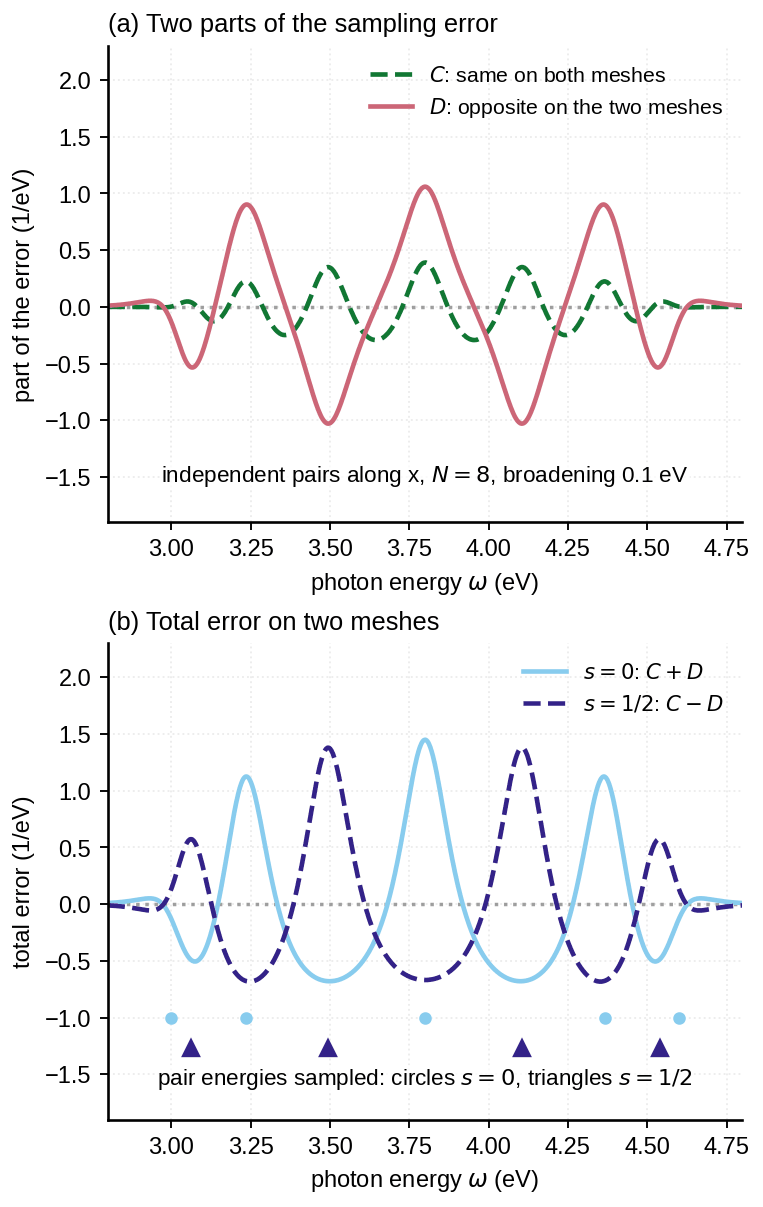

> **Q:** I can afford two 8-point runs, one unshifted ($s=0$) and one shifted by half a mesh spacing ($s=1/2$). Should I keep one of the spectra, or average them? How do I decide from this plot?

**A:** It depends on whether you need one photon energy or the whole spectrum. Follow panel (b) from 3.60 to 3.80 eV and you'll meet a good spot for each option.

- **Keep $s=1/2$:** best just above 3.60 eV, where the dark blue dashed curve crosses zero.
- **Keep $s=0$:** best just below 3.70 eV, where the light blue curve does the same.
- **Average both:** best near 3.73 eV. The errors there are about $+0.6$ and $-0.6$ eV⁻¹, so they cancel in the average. That is where the green curve in panel (a) crosses zero.

The general rule comes from the two parts of the error. Averaging removes $D$ and leaves $C$. A single mesh beats the average only where its $\pm D$ opposes $C$ and $|D|<2|C|$. Those windows are narrow, and you can locate them here only because the exact spectrum of this model is known: independent electron-hole pairs in one dimension, with pair energies from 3.0 to 4.6 eV.

For a whole spectrum, I'd average. The largest error of either single mesh is more than three times the largest error of the average, which is the central green peak of 0.39 eV⁻¹. The markers show why: near the middle of the band, each mesh alone samples pair energies about 0.6 eV apart, far too sparse for a broadening of 0.1 eV. Circles and triangles interleave, which halves the gaps. For independent pairs in one dimension, the average *is* the unshifted 16-point mesh. With electron-hole attraction you can still average the spectra, but that no longer equals a 16-point calculation.

**Can I use the difference between my two runs as an error bar?**

Only for part of the error. Half the difference gives $D$ and says nothing about $C$. Find where the two curves in panel (b) cross near 3.65 eV, and read the height of that crossing. Your two spectra would agree perfectly there, and both would be too low by that amount. Now look at the green curve at the same energy: it is almost at its deepest point. So the place where the runs agree is nearly the worst place for the average on the negative side.

To expose $C$, refine the mesh. In this model, a 16-point run shifted by half of *its* spacing samples the midpoints between all the energies you already have along $k$. If it differs from your average, the average isn't converged.